\section*{Maximum stopping power in the simple Bethe model}

The stopping power $S=-dE/dx$ is the mean energy that an ion of kinetic energy $E$ loses per unit path. We derive its nonrelativistic Bethe form, find the position and height of its maximum, and obtain the greatest charge per unit length that the ion frees in a semiconductor.

\subsection*{Conventions and premises}

SI units are used. The elementary charge is $q$, the electron mass is $m$, and $\kappa=q^2/(4\pi\varepsilon_0)$. The letter $\mathrm{e}=2.718$ is the base of natural logarithms. The ion has charge $zq$, mass $M$, speed $v$ and energy $E=Mv^2/2$. A collision transfers momentum $\hbar\mathbf{K}$ and raises an atom from its ground state $0$ to a state $j$ with excitation energy $W_j$. Sums over $j$ include the continuum. The recoil variable $Q=\hbar^2K^2/(2m)$ is the energy that a free electron at rest would gain from this momentum.

\begin{enumerate}
\item The ion is a point charge with $M\gg m$ and $v\ll c$. The target consists of $n_a$ independent, randomly oriented atoms per unit volume, each with a fixed nucleus and $Z$ electrons, so the electron density is $n=Zn_a$. The energy loss counted is that to electronic excitation and ionisation.
\item Collisions are treated in the first Born approximation, whose condition is $|z|\kappa/(\hbar v)\ll1$.
\item The ion is fast enough that a value $Q_1$ exists with $W_j^2/(2mv^2)\ll Q_1\ll W_j$ for the states that carry the dipole oscillator strength. This implies $W_j\ll 2mv^2$. Transfers with $Q<Q_1$ are treated in the dipole approximation, and at $Q$ far above the binding energies the electrons act as free and at rest.
\item The \emph{simple Bethe model} takes the formula that follows from premises 1--3, with constant ion charge and constant target parameters, as the stopping power at every energy where that formula is positive.
\item The ion slows continuously and deposits its energy where it loses it. One electron--hole pair is made for each amount $w$ deposited, with $w$ constant.
\end{enumerate}

\subsection*{Step 1. Cross section for one excitation}

An ion at $\mathbf{R}$ interacts with the electrons at $\mathbf{r}_i$ through the potential $-z\kappa\sum_i 1/|\mathbf{R}-\mathbf{r}_i|$. Its interaction with the nucleus contains no electron coordinate, so it drops out of a transition between orthogonal atomic states. The Fourier transform of $1/r$ is $4\pi/K^2$. The matrix element between plane waves of the ion therefore has the magnitude $4\pi|z|\kappa|F_j|/K^2$, where
\begin{equation}
F_j=\langle j|\rho|0\rangle,\qquad \rho=\sum_{i=1}^{Z}\exp(i\mathbf{K}\cdot\mathbf{r}_i).
\end{equation}
From here on $|F_j|^2$ is averaged over the orientations of the atom. With $p=Mv$ and $p'$ the momenta of the ion before and after the collision, the Born formula gives
\begin{equation}
\frac{d\sigma_j}{d\Omega}=\left(\frac{M}{2\pi\hbar^2}\right)^{2}\frac{p'}{p}\left(\frac{4\pi z\kappa}{K^2}\right)^{2}|F_j|^2 .
\end{equation}
The scattering angle $\theta$ obeys $\hbar^2K^2=p^2+p'^2-2pp'\cos\theta$, so $d\Omega=2\pi\hbar^2K\,dK/(pp')$. The definition of $Q$ gives $dK/K^3=(\hbar^2/4m)\,dQ/Q^2$. Substituting these in turn,
\begin{equation}\label{eq:sigma}
d\sigma_j=\frac{8\pi z^2\kappa^2}{\hbar^2v^2}\,|F_j|^2\,\frac{dK}{K^3}
=\frac{2\pi z^2\kappa^2}{mv^2}\,|F_j|^2\,\frac{dQ}{Q^2}.
\end{equation}

The smallest momentum transfer occurs at $\theta=0$. Energy conservation, $p^2-p'^2=2MW_j$, gives $\hbar K_{\min}=p-p'=2MW_j/(p+p')$, which becomes $W_j/v$ for $W_j\ll E$. State $j$ can thus be reached when
\begin{equation}\label{eq:qmin}
Q\ge Q_j=\frac{W_j^2}{2mv^2}.
\end{equation}

Define the generalised oscillator strength $f_j(Q)=W_j|F_j|^2/Q$. Weighting each cross section \eqref{eq:sigma} by its energy loss and multiplying by the density of atoms gives
\begin{equation}\label{eq:Ssum}
S=n_a\sum_j W_j\int d\sigma_j
=\frac{2\pi n_a z^2\kappa^2}{mv^2}\sum_j\int_{Q\ge Q_j} f_j(Q)\,\frac{dQ}{Q}.
\end{equation}

\subsection*{Step 2. The sum rule}

The Coulomb terms of the atomic Hamiltonian $H$ commute with $\rho$. The kinetic energy of each electron contributes $\hbar^2K^2/m$ to the double commutator, so
\begin{equation}
[\rho^\dagger,[H,\rho]]=\frac{Z\hbar^2K^2}{m}=2ZQ .
\end{equation}
Take the ground-state expectation value and insert a complete set of states. The left side becomes $\sum_jW_j\left(|\langle j|\rho|0\rangle|^2+|\langle j|\rho^\dagger|0\rangle|^2\right)$. The two terms differ by the sign of $\mathbf{K}$ and are equal after the orientation average. Hence $\sum_jW_j|F_j|^2=ZQ$, which is the Bethe sum rule:
\begin{equation}\label{eq:sumrule}
\sum_j f_j(Q)=Z\qquad\text{for every }Q.
\end{equation}

\subsection*{Step 3. The Bethe logarithm}

Split the integral in \eqref{eq:Ssum} at $Q_1$. Below $Q_1$, premise 3 replaces $f_j(Q)$ by the dipole strength $f_j(0)$. Define the mean excitation energy $I$ by
\begin{equation}
\sum_j f_j(0)\ln\frac{W_j}{I}=0 .
\end{equation}
With \eqref{eq:qmin} and \eqref{eq:sumrule}, the small transfers contribute
\begin{equation}\label{eq:low}
\sum_j f_j(0)\ln\frac{2mv^2Q_1}{W_j^2}=Z\ln\frac{2mv^2Q_1}{I^2}.
\end{equation}

Above $Q_1$, the states whose energies are of the order of the binding energies satisfy \eqref{eq:qmin} by premise 3. At large $Q$ the electrons act as free, so the strength lies at $W_j=Q$. Condition \eqref{eq:qmin} then reads $Q\ge Q^2/(2mv^2)$, that is, $Q\le 2mv^2$. This greatest loss equals $4(m/M)E$, which justifies the use of $W_j\ll E$ in Step 1. The whole sum \eqref{eq:sumrule} is therefore available from $Q_1$ to $2mv^2$, and the large transfers contribute
\begin{equation}\label{eq:high}
Z\int_{Q_1}^{2mv^2}\frac{dQ}{Q}=Z\ln\frac{2mv^2}{Q_1}.
\end{equation}

In the sum of \eqref{eq:low} and \eqref{eq:high} the dividing value $Q_1$ cancels, leaving $2Z\ln(2mv^2/I)$. Equation \eqref{eq:Ssum} becomes the nonrelativistic Bethe formula,
\begin{equation}\label{eq:bethe}
S=\frac{4\pi n z^2\kappa^2}{mv^2}\ln\frac{2mv^2}{I}.
\end{equation}
Putting $v^2=2E/M$ gives its dependence on energy:
\begin{equation}\label{eq:SE}
S(E)=\frac{C}{E}\ln(bE),\qquad C=\frac{2\pi nz^2\kappa^2M}{m},\qquad b=\frac{4m}{MI}.
\end{equation}
By premise 4 this defines the model for $E>1/b$.

\subsection*{Step 4. Position and height of the maximum}

The product rule applied to \eqref{eq:SE} gives
\begin{equation}
\frac{dS}{dE}=-\frac{C}{E^2}\ln(bE)+\frac{C}{E^2}=\frac{C}{E^2}\,\bigl[1-\ln(bE)\bigr].
\end{equation}
The derivative is positive for $1<bE<\mathrm{e}$ and negative for $bE>\mathrm{e}$. Thus $S$ rises from zero at $E=1/b$ to a single maximum at $bE=\mathrm{e}$ and falls thereafter. The peak energy is
\begin{equation}\label{eq:Ep}
\boxed{E_{\mathrm p}=\frac{\mathrm{e}}{b}=\frac{\mathrm{e}\,MI}{4m}}
\end{equation}
At this energy the logarithm equals 1, so the height is $C/E_{\mathrm p}$:
\begin{equation}\label{eq:Smax}
\boxed{S_{\max}=\frac{Cb}{\mathrm{e}}=\frac{8\pi nz^2\kappa^2}{\mathrm{e}\,I}}
\end{equation}

The ion mass cancels in the product $Cb$. In a given target the height therefore scales as $z^2$ and is independent of $M$, while the peak energy scales as $M$ and is independent of $z$. All ions reach the peak at the same speed,
\begin{equation}\label{eq:vp}
v_{\mathrm p}=\sqrt{\frac{2E_{\mathrm p}}{M}}=\sqrt{\frac{\mathrm{e}\,I}{2m}}.
\end{equation}
At this speed $2mv^2/I=\mathrm{e}$, whereas premise 3 requires this ratio to be large. Equations \eqref{eq:Ep} and \eqref{eq:Smax} thus rest on the extension made in premise 4 and are results of the model so defined.

\subsection*{Step 5. Charge along the track}

By premise 5, a path element $dx$ contains $S\,dx/w$ pairs. The freed charge of either sign per unit length is $\lambda=qS/w$, and its greatest value is
\begin{equation}\label{eq:lam}
\lambda_{\max}=\frac{qS_{\max}}{w}=\frac{8\pi q\,nz^2\kappa^2}{\mathrm{e}\,Iw}.
\end{equation}
Each pair costs at least the band gap $E_g$, so energy conservation requires $w\ge E_g$ and hence $\lambda_{\max}\le qS_{\max}/E_g$.

To find how far along the track the density stays near its maximum, put $t=\ln(bE)$. Then $S=Cb\,t\exp(-t)$ and
\begin{equation}\label{eq:shape}
\frac{\lambda}{\lambda_{\max}}=\frac{S}{S_{\max}}=t\exp(1-t).
\end{equation}
By Step 4 this ratio takes a chosen value $\eta$, with $0<\eta<1$, at two points $t_-<1<t_+$ and exceeds $\eta$ between them. The corresponding energies are $E_\pm=\exp(t_\pm)/b$. Since $dE=\exp(t)\,dt/b$, the ion slows from $E_+$ to $E_-$ over the distance
\begin{equation}\label{eq:ell}
\ell=\int_{E_-}^{E_+}\frac{dE}{S}
=\frac{1}{Cb^2}\int_{t_-}^{t_+}\frac{\exp(2t)}{t}\,dt
=\frac{\mathrm{Ei}(2t_+)-\mathrm{Ei}(2t_-)}{Cb^2},
\end{equation}
where $\mathrm{Ei}$ is the exponential integral, whose derivative is $\exp(x)/x$.

A track segment of length $L$ holds the mean charge $q_L=\int\lambda\,dx$, which cannot exceed $\lambda_{\max}L$. If $L\le\ell$, the entry energy can be chosen so that $\lambda\ge\eta\lambda_{\max}$ over the whole segment. The greatest mean charge over all entry energies then satisfies
\begin{equation}\label{eq:bounds}
\eta\,\lambda_{\max}L\le q_{L,\max}\le\lambda_{\max}L .
\end{equation}

\subsection*{Numerical illustration: protons in germanium}

Take protons, with $z=1$ and $M/m=1836$, in a model of germanium with $Z=32$. The assumed parameters of the model are the atom density $n_a=44\ \mathrm{nm^{-3}}$, the mean excitation energy $I=350\ \mathrm{eV}$ and the pair energy $w=3\ \mathrm{eV}$. The results below belong to this model.

With $n=1408\ \mathrm{nm^{-3}}$ and $\kappa=1.44\ \mathrm{eV\,nm}$, the constants of \eqref{eq:SE} are
\begin{equation}
C=33.7\ \mathrm{keV^2/nm},\qquad \frac{1}{b}=161\ \mathrm{keV}.
\end{equation}
Equations \eqref{eq:Ep} and \eqref{eq:Smax} give
\begin{equation}
E_{\mathrm p}=437\ \mathrm{keV},\qquad S_{\max}=77.1\ \mathrm{keV}/\mu\mathrm{m}.
\end{equation}
By \eqref{eq:vp}, the parameters of premises 1 and 2 at the peak are $v_{\mathrm p}/c=0.0305$ and $\kappa/(\hbar v_{\mathrm p})=0.239$.

At the peak the proton makes $S_{\max}/w=25.7$ pairs per nanometre, and \eqref{eq:lam} gives
\begin{equation}
\lambda_{\max}=4.12\ \mathrm{fC}/\mu\mathrm{m}.
\end{equation}
The compiled room-temperature gap of germanium is $E_g=0.66\ \mathrm{eV}$ (Wing 2021). The assumed $w$ satisfies $w\ge E_g$, and no admissible choice of $w$ raises the model's maximum above $qS_{\max}/E_g=18.7\ \mathrm{fC}/\mu\mathrm{m}$.

For $\eta=0.9$, the ratio \eqref{eq:shape} equals $\eta$ at $t_-=0.608$ and $t_+=1.53$. These correspond to $E_-=295\ \mathrm{keV}$ and $E_+=743\ \mathrm{keV}$, and \eqref{eq:ell} gives $\ell=6.04\ \mu\mathrm{m}$. A path of $L=1\ \mu\mathrm{m}$ through the sensitive region of a circuit node is shorter than $\ell$, so \eqref{eq:bounds} applies. The greatest mean charge that a proton frees along this path by direct ionisation lies between $3.71\ \mathrm{fC}$ and $4.12\ \mathrm{fC}$.

The plot below shows the stopping power \eqref{eq:SE} for protons in the model of germanium, with $n=1408\ \mathrm{nm^{-3}}$ and $I=350\ \mathrm{eV}$. The curve rises steeply from zero at $1/b=161\ \mathrm{keV}$ to its maximum at $E_{\mathrm p}=437\ \mathrm{keV}$ and then falls more slowly. The interval from $E_-$ to $E_+$, in which $S$ exceeds $\eta S_{\max}$ for $\eta=0.9$, therefore extends farther above the peak energy than below it.

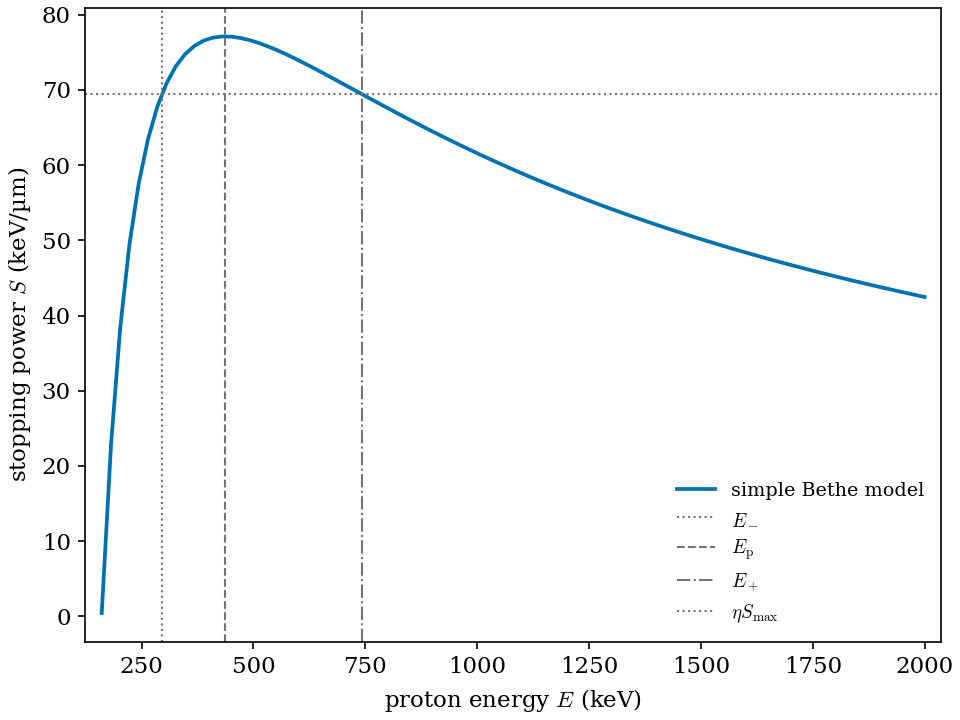

